# Why do partial-wave increments fall off as $(l+\tfrac12)^{-4}$, and how do they scale from one electron pair to another?

Take a two-electron ion of nuclear charge $Z$ in its $1s^2$ state, expand the energy in powers of $1/Z$, and split the second-order term into contributions $E_l$ from excited orbitals of angular momentum $l$. I would like to derive Schwartz's law, in hartree,

$$E_l=-\frac{45}{256}\,(l+\tfrac12)^{-4}\left[1-\frac54\,(l+\tfrac12)^{-2}+\dots\right].$$

How does the $r_{12}/2$ cusp produce the power and the two coefficients, and how is the remainder controlled? What error is left if I stop at $l=L$? And for the $1s^2$ and $2s^2$ pairs of beryllium, can I get one coefficient from the other by scaling with the contact densities?

## Answer

The plan is to use the cusp term as a trial first-order function. Its energy can be expanded in $1/(l+\tfrac12)$, and its distance from the true increment has an upper bound of order $(l+\tfrac12)^{-8}$. The argument covers the increments with $l\ge n$ of any hydrogenic $ns^2$ pair, so it also answers the scaling question for a hydrogenic model of the two beryllium pairs.

### 1. Premises

Use Hartree atomic units. Two nonrelativistic electrons move in the field of a fixed point charge $\zeta$, with

$$H_0=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2-\frac{\zeta}{r_i}\right),$$

and the perturbation is $1/r_{12}$. The reference state is the spin singlet $ns^2$, with spatial part

$$\psi_0=\frac{\Phi}{4\pi},\qquad \Phi=R(r_1)R(r_2),\qquad \int_0^\infty R^2r^2\,dr=1 .$$

Here $R$ is the real hydrogenic $ns$ radial function, with orbital energy $\varepsilon=-\zeta^2/(2n^2)$. The quantum number $n$ is fixed, the partial waves considered have $l\ge n$, and

$$\lambda=l+\tfrac12 .$$

For $n\ge2$ the reference state is degenerate with configurations such as $np^2$, which lie in the waves $l<n$. In that case only the increments with $l\ge n$ are defined here, with the pure $ns^2$ state as reference.

Measuring lengths in units of $1/\zeta$ multiplies $H_0$ by $\zeta^2$ and the perturbation by $\zeta$. Each second-order increment is quadratic in the perturbation and has one energy denominator, so it is independent of $\zeta$. For $n=1$ and $\zeta=Z$ the increments are contributions to the term $E^{(2)}$ in $E=Z^2E^{(0)}+ZE^{(1)}+E^{(2)}+\dots$

### 2. Separating the partial waves

Let $\theta$ be the angle between $\mathbf r_1$ and $\mathbf r_2$, and let $r_<$ and $r_>$ be the smaller and the larger radius. The multipole expansion is

$$\frac1{r_{12}}=\sum_l f_l\,P_l(\cos\theta),\qquad f_l=\frac{r_<^l}{r_>^{l+1}} .$$

By the addition theorem for spherical harmonics, $P_l(\cos\theta)$ gives each electron the angular momentum $l$. Hence $H_0-2\varepsilon$ does not mix different $l$, and on the radial factor of $P_l$ it acts as

$$K_l=\sum_{i=1}^2\left(-\tfrac12D_i-\frac{\zeta}{r_i}-\varepsilon\right),\qquad D_i=\frac1{r_i^2}\,\partial_i\,r_i^2\,\partial_i-\frac{l(l+1)}{r_i^2},$$

where $\partial_i=\partial/\partial r_i$. The lowest orbital of angular momentum $l$ has principal quantum number $l+1>n$, so $K_l$ is positive and invertible.

Define the radial scalar product

$$\langle p|q\rangle=\int_0^\infty\!\!\int_0^\infty p\,q\;r_1^2r_2^2\,dr_1\,dr_2 .$$

The angular average of $P_l^2$ is $1/(2l+1)=1/(2\lambda)$. Rayleigh–Schrödinger perturbation theory therefore gives the second-order increment

$$E_l=-\frac1{2\lambda}\,\langle\Phi f_l|K_l^{-1}|\Phi f_l\rangle , \tag{1}$$

which is negative because $K_l$ is positive.

### 3. The cusp term and its partial waves

For $l\ge n$, the partial waves $\psi_{1,l}$ of the first-order function obey

$$(H_0-2\varepsilon)\,\psi_{1,l}=-f_l\,P_l(\cos\theta)\,\psi_0 ,$$

whose right side is the $l$th partial wave of $-\psi_0/r_{12}$.

Since $\nabla_1^2r_{12}=\nabla_2^2r_{12}=2/r_{12}$, the kinetic energy acting on a term $\kappa\,r_{12}\psi_0$ produces the singularity $-2\kappa\,\psi_0/r_{12}$. This matches the source $-\psi_0/r_{12}$ for $\kappa=\tfrac12$, which is the cusp condition. Take $\tfrac12r_{12}\psi_0$ as the trial function and write

$$\tfrac12r_{12}=\sum_l g_l\,P_l(\cos\theta).$$

To find $g_l$, use $\partial r_{12}/\partial\cos\theta=-r_1r_2/r_{12}$, insert the multipole expansion, and integrate with $(2k+1)P_k=P_{k+1}'-P_{k-1}'$. For $l\ge1$ the coefficient of $P_l$ is

$$g_l=\frac{r_1r_2}{2}\left(\frac{f_{l+1}}{2l+3}-\frac{f_{l-1}}{2l-1}\right).$$

The relation $\nabla_i^2(\tfrac12r_{12})=1/r_{12}$ becomes, wave by wave,

$$D_1g_l=D_2g_l=f_l . \tag{2}$$

Now introduce

$$\rho=\sqrt{r_1r_2},\qquad x=\ln\frac{r_1}{r_2},$$

so that $r_1=\rho e^{x/2}$, $r_2=\rho e^{-x/2}$ and $r_1^2r_2^2\,dr_1dr_2=\rho^5\,d\rho\,dx$. In these variables

$$f_l=\frac{e^{-\lambda|x|}}{\rho},\qquad g_l=\rho\,G(x),$$

$$G=-\frac{\cosh x+\lambda\sinh|x|}{2(\lambda^2-1)}\,e^{-\lambda|x|},\qquad G'=\tfrac12\,e^{-\lambda|x|}\sinh x . \tag{3}$$

Thus $\lambda$ is the decay constant in $x$: a high partial wave is concentrated in a strip of width $1/\lambda$ about $r_1=r_2$. Both $G$ and $G'$ are continuous at $x=0$, so integrations by parts produce no terms from that line. The chain rule gives

$$\partial_1g_l=e^{-x/2}\left(\tfrac12G+G'\right),\qquad \partial_2g_l=e^{x/2}\left(\tfrac12G-G'\right). \tag{4}$$

One property of the $\rho$ integrals is needed twice below. A product of the radial functions and their derivatives, with equally many factors for each electron, is a polynomial in $r_1,r_2$ times $e^{-\gamma\rho\cosh(x/2)}$, with a constant $\gamma>0$. Each monomial gives

$$\int_0^\infty\rho^5\,r_1^pr_2^q\,e^{-\gamma\rho\cosh(x/2)}\,d\rho=\frac{(5+p+q)!\;e^{(p-q)x/2}}{[\gamma\cosh(x/2)]^{6+p+q}} . \tag{5}$$

This is a smooth function of $x$, and it and each of its derivatives are bounded.

### 4. Splitting the increment

Apply $K_l$ to $\Phi g_l$. The radial equation for $R$ removes the terms in which no part of $D_i$ acts on $g_l$, leaving

$$K_l(\Phi g_l)=-\tfrac12\Phi\,(D_1+D_2)g_l-\sum_i\partial_i\Phi\,\partial_ig_l . \tag{6}$$

By (2) the first term is $-\Phi f_l$. The residual of the trial function in the first-order equation is therefore

$$S_l\equiv K_l(\Phi g_l)+\Phi f_l=-\sum_i\partial_i\Phi\,\partial_ig_l .$$

Insert the definition of $S_l$ into $\langle S_l|K_l^{-1}|S_l\rangle$ and expand. One of the resulting terms is the matrix element in (1), and solving for it gives

$$E_l=J_l-\frac1{2\lambda}\langle S_l|K_l^{-1}|S_l\rangle , \tag{7}$$

$$J_l=\frac1{2\lambda}\Big[\langle\Phi g_l|K_l|\Phi g_l\rangle+2\langle\Phi g_l|\Phi f_l\rangle\Big]. \tag{8}$$

The quantity $J_l$ is the Hylleraas functional of the cusp term. Since $K_l$ is positive, $E_l\le J_l$.

### 5. The residual contributes at order $\lambda^{-8}$

Hardy's inequality states that $\int(\partial_r\chi)^2r^2dr\ge\tfrac14\int\chi^2dr$ for a radial function $\chi$ of finite norm and kinetic energy. With $l(l+1)=\lambda^2-\tfrac14$, it shows that each one-electron part of $K_l$ is bounded below by

$$\frac{\lambda^2}{2r^2}-\frac{\zeta}{r}+\frac{\zeta^2}{2n^2}=\frac{\lambda^2-n^2}{2r^2}+\frac12\left(\frac nr-\frac\zeta n\right)^2 .$$

Drop the square, add the two electrons, and use $r_1^{-2}+r_2^{-2}\ge2/\rho^2$. Then

$$K_l\ge\frac{\lambda^2-n^2}{\rho^2},$$

where the right side is positive for $l\ge n$. The matrix element $\langle S|K^{-1}|S\rangle$ is the maximum over $\chi$ of $2\langle\chi|S\rangle-\langle\chi|K|\chi\rangle$, so replacing $K$ by a smaller positive operator cannot decrease it. Equation (7) now gives

$$J_l-B_l\le E_l\le J_l,\qquad B_l=\frac{\langle S_l|\rho^2|S_l\rangle}{2\lambda(\lambda^2-n^2)} . \tag{9}$$

By (4) the residual is $S_l=-(\tfrac12aG+bG')/\rho$, with

$$a=r_2R'(r_1)R(r_2)+r_1R(r_1)R'(r_2),$$

$$b=r_2R'(r_1)R(r_2)-r_1R(r_1)R'(r_2).$$

Hence

$$B_l=\frac{1}{2\lambda(\lambda^2-n^2)}\int_{-\infty}^{\infty}dx\int_0^\infty d\rho\;\rho^5\left(\tfrac12aG+bG'\right)^2 . \tag{10}$$

The squared bracket is at most $\tfrac12a^2G^2+2b^2G'^2$. By (5), $\int\rho^5a^2d\rho$ is bounded by a constant. The function $b$ is odd under exchange of the electrons and vanishes at $x=0$, so $\int\rho^5b^2d\rho$ is bounded by a constant times $x^2$.

At fixed $t=\lambda|x|$, equation (3) shows that $G$ and $xG'$ are both of order $\lambda^{-2}$, and both decay exponentially in $t$. The measure $dx$ supplies another factor $1/\lambda$. The double integral in (10) is thus $O(\lambda^{-5})$, and the prefactor is $O(\lambda^{-3})$, so

$$E_l=J_l+O(\lambda^{-8}). \tag{11}$$

The cusp term therefore fixes both the $\lambda^{-4}$ and the $\lambda^{-6}$ coefficient of $E_l$.

### 6. Evaluating the cusp energy

Multiply (6) by $\Phi g_l$. The derivative terms combine into $-\tfrac12\sum_i g_l\,r_i^{-2}\,\partial_i(r_i^2\Phi^2\partial_ig_l)$. Integrate by parts; the boundary terms vanish through the factor $r_i^2$ at the origin and through the exponential decay at infinity. The result is

$$\langle\Phi g_l|K_l|\Phi g_l\rangle=\frac12\sum_i\Big\langle\Phi^2\Big|(\partial_ig_l)^2+\frac{l(l+1)}{r_i^2}\,g_l^2\Big\rangle .$$

No division by $\Phi$ has occurred, so this holds for orbitals with nodes as well.

By (3) and (4), the factors multiplying $\Phi^2$ in (8) depend on $x$ and not on $\rho$. They are even in $x$, so

$$J_l=\frac1\lambda\int_0^\infty M(x)\,w(x)\,dx , \tag{12}$$

where

$$M(x)=\int_0^\infty\rho^5\,R^2(\rho e^{x/2})\,R^2(\rho e^{-x/2})\,d\rho ,$$

$$w=\left(G'^2+\lambda^2G^2\right)\cosh x-GG'\sinh x+2e^{-\lambda x}G .$$

The orbital enters through $M$, and the angular momentum through $w$. With the abbreviation $Y=\cosh x+\lambda\sinh x$, substituting (3) gives

$$e^{2\lambda x}w=\frac{\cosh x\,\sinh^2x}{4}+\frac{\lambda^2Y^2\cosh x}{4(\lambda^2-1)^2}+\frac{Y\sinh^2x}{4(\lambda^2-1)}-\frac{Y}{\lambda^2-1} .$$

Put $x=t/\lambda$ and expand at fixed $t$, using

$$Y=1+t+\lambda^{-2}\left(\tfrac12t^2+\tfrac16t^3\right)+\dots$$

The four terms, in the order written, contribute as follows.

| Term | Coefficient of $\lambda^{-2}$ | Coefficient of $\lambda^{-4}$ |
|---|---|---|
| first | $\tfrac14t^2$ | $\tfrac5{24}t^4$ |
| second | $\tfrac14(1+t)^2$ | $\tfrac12+t+\tfrac78t^2+\tfrac7{12}t^3+\tfrac5{24}t^4$ |
| third | $0$ | $\tfrac14(t^2+t^3)$ |
| fourth | $-(1+t)$ | $-(1+t+\tfrac12t^2+\tfrac16t^3)$ |

Adding the columns gives $w=e^{-2t}\left[\lambda^{-2}w_0+\lambda^{-4}w_1+\dots\right]$, with

$$w_0=\tfrac12t^2-\tfrac12t-\tfrac34,\qquad w_1=\tfrac5{12}t^4+\tfrac23t^3+\tfrac58t^2-\tfrac12 .$$

The function $M$ is even and, by (5), smooth, so

$$M(t/\lambda)=M(0)+\frac{M''(0)\,t^2}{2\lambda^2}+\dots$$

At fixed $t$, the product $\lambda^2e^{2t}wM$ is even in $1/\lambda$. Its Taylor remainder after the $\lambda^{-2}$ term is bounded by $\lambda^{-4}e^{3t/\lambda}$ times a polynomial in $t$, because each term contains at most three hyperbolic factors and $M$ has bounded derivatives. For $\lambda\ge\tfrac52$ this bound is uniformly integrable against $e^{-2t}$, so (12) may be integrated term by term.

From $\int_0^\infty t^ke^{-2t}dt=k!/2^{k+1}$, the three integrals needed are

$$\int_0^\infty w_0\,e^{-2t}dt=\frac18-\frac18-\frac38=-\frac38,$$

$$\int_0^\infty t^2w_0\,e^{-2t}dt=\frac38-\frac3{16}-\frac3{16}=0,$$

$$\int_0^\infty w_1\,e^{-2t}dt=\frac5{16}+\frac14+\frac5{32}-\frac14=\frac{15}{32}.$$

The second integral removes $M''(0)$ from the result. The prefactor in (12), the measure $dx=dt/\lambda$ and the size of $w$ together give the power $\lambda^{-4}$:

$$J_l=M(0)\left[-\frac{3}{8\lambda^4}+\frac{15}{32\lambda^6}\right]+O(\lambda^{-8}).$$

Combining this with (11) gives, for a hydrogenic $ns^2$ singlet at fixed $n$ and $l\to\infty$,

$$\boxed{E_l=-\frac{A}{\lambda^4}\left[1-\frac{5}{4\lambda^2}+O(\lambda^{-4})\right],\qquad A=\frac38\int_0^\infty R^4\,r^5\,dr} \tag{13}$$

The relative correction $-\tfrac54\lambda^{-2}$ is the same for every $n$. For the $1s$ orbital, $R=2\zeta^{3/2}e^{-\zeta r}$, so

$$A_{1s}=\frac38\cdot16\cdot\frac{5!}{4^6}=\frac{45}{256},$$

which is Schwartz's law.

### 7. The truncation error

Consider an orbital basis that is radially complete for each $l\le L$ and contains no higher $l$, with $L\ge n$. Since the partial waves do not mix, the energy it omits is $T_L=\sum_{l>L}E_l$.

The omitted values of $\lambda$ are the midpoints of unit intervals starting at $\Lambda=L+1$. The midpoint form of the Euler–Maclaurin formula gives, for $k>1$,

$$\sum_{l>L}\lambda^{-k}=\frac{\Lambda^{1-k}}{k-1}-\frac{k}{24}\,\Lambda^{-k-1}+O(\Lambda^{-k-3}).$$

Use this with $k=4$ and $k=6$. The remainder in (13) sums to $O(\Lambda^{-7})$, so

$$T_L=-A\left[\frac1{3\Lambda^3}-\left(\frac16+\frac14\right)\frac1{\Lambda^5}\right]+O(\Lambda^{-7}),$$

that is,

$$T_L=-\frac{A}{3(L+1)^3}\left[1-\frac{5}{4(L+1)^2}+O\big((L+1)^{-4}\big)\right]. \tag{14}$$

For $1s^2$ the leading term is $-\tfrac{15}{256}(L+1)^{-3}$. The sign means that the omitted waves lower the energy.

### 8. Scaling with the contact density

The probability density for both electrons to be at the point $\mathbf r$ is $\Pi(r)=|\psi_0(\mathbf r,\mathbf r)|^2=R^4/(4\pi)^2$. Define the contact density $d$ and the mean cubed radius at contact by

$$d=\langle\delta(\mathbf r_{12})\rangle=\int\Pi\,d^3r,\qquad \langle r^3\rangle_c=\frac1d\int r^3\,\Pi\,d^3r .$$

Then $\int R^4r^5dr=4\pi d\,\langle r^3\rangle_c$, and (13) becomes

$$A=\frac{3\pi}{2}\;d\;\langle r^3\rangle_c . \tag{15}$$

Two pairs therefore scale with their contact densities **weighted by $r^3$**. Since $d\propto\zeta^3$ and $\langle r^3\rangle_c\propto\zeta^{-3}$, the coefficient $A$ is independent of $\zeta$, in agreement with section 1.

For the $2s$ orbital, $R=(\zeta/2)^{3/2}(2-\zeta r)\,e^{-\zeta r/2}$. Integrating $R^4r^2$ and $R^4r^5$ term by term for each orbital gives:

| Pair | $d$ | $\langle r^3\rangle_c$ | $A$ |
|---|---|---|---|
| $1s^2$ | $\dfrac{\zeta^3}{8\pi}$ | $\dfrac{15}{16\,\zeta^3}$ | $\dfrac{45}{256}$ |
| $2s^2$ | $\dfrac{5\,\zeta^3}{2048\,\pi}$ | $\dfrac{75}{\zeta^3}$ | $\dfrac{1125}{4096}$ |

Thus $A_{2s}/A_{1s}=25/16$, whatever charges the two pairs see. With $c=\cosh(x/2)$, equation (5) gives the weights that enter (12):

$$M_{1s}=\frac{15}{32\,c^6},\qquad M_{2s}=\frac{15}{512}\left(\frac{88}{c^6}-\frac{252}{c^8}+\frac{189}{c^{10}}\right).$$

### 9. Numerical illustration: the two pairs of a model beryllium atom

Model Be $1s^22s^2$ as two independent pairs, each in its own Coulomb field, with assumed effective charges $\zeta_{1s}$ = 3.7 and $\zeta_{2s}$ = 2.0. The model counts the second-order increments of each pure $ns^2$ pair, and the numbers below belong to this model. All occupied orbitals have $l=0$, so the Pauli principle removes no intermediate state with $l\ge2$, and the results above apply to both pairs in that range.

| Pair | $d$ (bohr$^{-3}$) | $\langle r^3\rangle_c$ (bohr$^3$) | $A$ (hartree) |
|---|---|---|---|
| $1s^2$ | 2.02 | 0.0185 | 0.1758 |
| $2s^2$ | 0.00622 | 9.38 | 0.2747 |

Quadrature of (10) and (12) brackets each increment through (9), as $-J_l\le-E_l\le-J_l+B_l$. The next table compares the bracket with the two terms of (13), all in meV.

| Pair | $l$ | $-J_l$ | $-J_l+B_l$ | $A\lambda^{-4}(1-\tfrac54\lambda^{-2})$ |
|---|---|---|---|---|
| $1s^2$ | 4 | 10.918 | 11.086 | 10.945 |
| $1s^2$ | 6 | 2.5991 | 2.6078 | 2.6003 |
| $1s^2$ | 10 | 0.38903 | 0.38922 | 0.38906 |
| $2s^2$ | 4 | 17.311 | 17.642 | 17.101 |
| $2s^2$ | 6 | 4.0763 | 4.0909 | 4.0630 |
| $2s^2$ | 10 | 0.60822 | 0.60851 | 0.60790 |

At $l=10$ the two-term law is within a fifth of a percent of both ends of the bracket, and hence of $E_l$, for each pair.

For a basis that stops at $L$ = 6, the two terms of (14) give an omitted energy of −4.53 meV for $1s^2$ and −7.08 meV for $2s^2$, together −11.6 meV. The contact density of the $2s^2$ pair is smaller than that of the $1s^2$ pair by a factor of 324, but its $\langle r^3\rangle_c$ is larger by a factor of 507. By (15), the outer pair therefore has the larger truncation error, by the factor $25/16$ in these two terms.

The radius $r$ at which the electrons meet runs along the logarithmic axis of the figure, which shows $\tfrac38R^4r^6$, the contribution to $A$ per unit of $\ln r$, for $\zeta_{1s}$ = 3.7 and $\zeta_{2s}$ = 2.0. The $1s^2$ curve peaks at 0.41 bohr and the $2s^2$ curve at 3.0 bohr, where the weight $r^3$ more than makes up for the small contact density. Changing a charge only slides its curve along this axis, so the areas under the curves, which are the coefficients $A$, keep the ratio $25/16$.

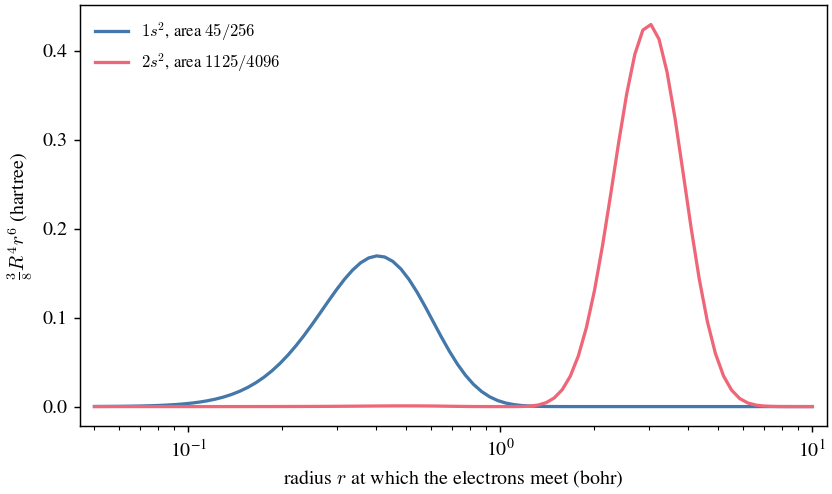

